Overtone Intensity Borrowed through Mechanical Anharmonicity: A Four-Level Model

A linear dipole operator cannot excite a harmonic bond from v = 0 to v = 2. A cubic term in the potential mixes the vibrational states and opens this overtone. Four levels are enough to obtain the first-order amplitude of the cubic oscillator and to solve the mixing in closed form. The bond is a model Si–H stretch on a hydrogen-terminated silicon surface, treated as one isolated vibration.

General statement

Let H = H₀ + λV, with H₀ and V Hermitian and λ real. The levels Eₙ of H₀ are discrete and non-degenerate, and its eigenstates |n⟩ are orthonormal. Matrix elements such as Vₖₙ = ⟨k|V|n⟩ refer to these unperturbed states. A prime marks an eigenstate of H, with its phase chosen so that ⟨n|n′⟩ is real and positive. To first order,

|n′⟩ = |n⟩ + λ Σ_{k≠n} |k⟩ Vₖₙ/(Eₙ − Eₖ).

Inserting this expansion on both sides of an operator A gives ⟨m′|A|n′⟩ = Aₘₙ + λM + O(λ²), where

M = Σ_{k≠n} Aₘₖ Vₖₙ/(Eₙ − Eₖ) + Σ_{k≠m} Vₘₖ Aₖₙ/(Eₘ − Eₖ).

The first sum comes from the change of the initial state, the second from the change of the final state. If Aₘₙ = 0 and M ≠ 0, the line strength |⟨m′|A|n′⟩|² begins with λ²|M|².

Since the perturbed states form a complete set,

Σₘ |⟨m′|A|n′⟩|² = ⟨n′|A†A|n′⟩.

For finite matrices both sides can be expanded in λ, and their coefficients agree at every order. The common value may itself depend on λ, because the initial state |n′⟩ does. The total strength is therefore not necessarily the unperturbed one.

The four-level model

Let a be the lowering operator of the harmonic bond and x = a + a† its dimensionless displacement. The harmonic quantum is w, and the levels are 0, w, 2w and 3w, measured from the ground level. The dipole operator along the bond is A = d x, with d a constant. Its nonzero elements among the four states, in units of d, are

A₀₁ = 1, A₁₂ = √2, A₂₃ = √3,

together with their transposes. Thus A₀₂ = 0.

The anharmonic term is g(x³ − 3x), with the direction of x chosen so that g > 0. The operator x³ − 3x has the elements

V₀₁ = 0, V₁₂ = 3√2, V₀₃ = √6, V₂₃ = 6√3.

The model keeps V₁₂ and V₀₃ and sets V₂₃ to zero. This omission does not affect M for the overtone, because V₂₃ would enter multiplied by A₃₀ = 0.

With ε = g/w in the role of λ, and energies in units of w, the Hamiltonian splits into two blocks:

states 0 and 3: diagonal elements 0 and 3, coupling √6 ε
states 1 and 2: diagonal elements 1 and 2, coupling 3√2 ε

Closed solution

Define two mixing angles between 0 and π/4 by

tan 2α = 6√2 ε, tan 2β = (2√6/3) ε.

The eigenstates are

|0′⟩ = cos β |0⟩ − sin β |3⟩
|1′⟩ = cos α |1⟩ − sin α |2⟩
|2′⟩ = cos α |2⟩ + sin α |1⟩
|3′⟩ = cos β |3⟩ + sin β |0⟩

with energies

E₀′, E₃′ = 3/2 ∓ √(9/4 + 6ε²)
E₁′, E₂′ = 3/2 ∓ √(1/4 + (3√2 ε)²).

The state |0′⟩ is the lowest one as long as ε² < 1/6, which is assumed from here on.

Acting with the dipole operator on the ground state gives

A|0′⟩ = d (cos β |1⟩ − √3 sin β |2⟩).

Projection onto the eigenstates yields the two amplitudes

⟨1′|A|0′⟩/d = cos α cos β + √3 sin α sin β
⟨2′|A|0′⟩/d = sin α cos β − √3 cos α sin β.

The amplitudes to |0′⟩ and |3′⟩ vanish. Let S₁ and S₂ be the squares of the two expressions above, that is, the strengths of the fundamental and the overtone in units of d². Their sum is

S₁ + S₂ = cos²β + 3 sin²β = 1 + 2 sin²β.

This equals ⟨0′|A²|0′⟩/d², as the sum rule requires.

Comparison with the general statement

For the overtone, m = 2 and n = 0. The first sum in M has one nonzero term, with k = 3:

A₂₃V₃₀/(E₀ − E₃) = √3·√6/(−3) = −√2.

The second sum also has one, with k = 1:

V₂₁A₁₀/(E₂ − E₁) = 3√2.

Hence M = 2√2 in units of d. The closed solution expands as

⟨2′|A|0′⟩/d = 2√2 ε [1 − (6ε)² + …],

and its leading term is εM. The two contributions have opposite signs. Keeping the final-state mixing alone would give the amplitude 3√2 ε and a strength too large by the factor 9/4 at leading order.

The same M follows from the infinite harmonic ladder with the full cubic operator. Since x connects neighbouring levels, the intermediate states k = 1 and k = 3 exhaust both sums. The linear part of the perturbation does not matter at this order either. An added term s x contributes −√2 s through the initial state and +√2 s through the final state, and these cancel.

The strengths show where the borrowed intensity comes from. To second order in ε,

S₂ = 8ε²
S₁ = 1 − (20/3)ε²
S₁ + S₂ = 1 + (4/3)ε².

Of the overtone strength 8ε², the part (20/3)ε² is taken from the fundamental. The remaining (4/3)ε² is the growth of ⟨0′|A²|0′⟩/d² caused by the admixture of state 3 to the ground state. If V₀₃ were removed, β would vanish, the total would stay at 1, and the fundamental would lose what the overtone gains.

Numbers

Take an assumed harmonic quantum of 2000 cm⁻¹ and an assumed cubic coupling g of 60 cm⁻¹, both expressed as wavenumbers. Then ε = 0.0300, and the model gives:

Overtone amplitude in units of d: 0.0822 from the closed solution, 0.0849 from first order
Overtone strength S₂: 0.00676 from the closed solution, 0.00720 from 8ε²
Fundamental strength S₁: 0.99444 from the closed solution, 0.99400 to second order
Total strength S₁ + S₂: 1.00120 from the closed solution, 1.00120 to second order

The approach to the leading-order law appears when g is changed at fixed w. The ratio S₂/(8ε²) is

0.984 for an assumed g of 30 cm⁻¹
0.939 for g = 60 cm⁻¹
0.790 for an assumed g of 120 cm⁻¹.

The ratio approaches 1 as ε decreases, in accordance with its expansion 1 − 2(6ε)² + ….

The closed solution for the overtone strength S₂ falls further and further below the leading-order law 8ε² as the cubic coupling grows, whereas the two curves merge at small g. Both are plotted against g up to 120 cm⁻¹, with the harmonic quantum held at w = 2000 cm⁻¹.

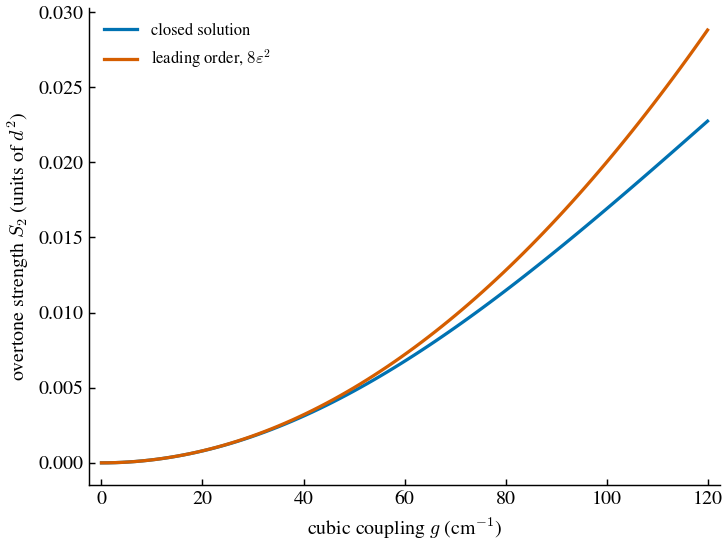

For absorption from |0′⟩ in the electric-dipole approximation, with the field along the bond, the frequency-integrated cross-section of a line is proportional to its transition energy times its strength. The overtone-to-fundamental ratio is therefore

(E₂′ − E₀′)S₂ / [(E₁′ − E₀′)S₁],

which equals 0.0139 for g = 60 cm⁻¹. Its leading term is 2·8ε² = 0.0144, where the factor 2 is the ratio of the harmonic transition energies.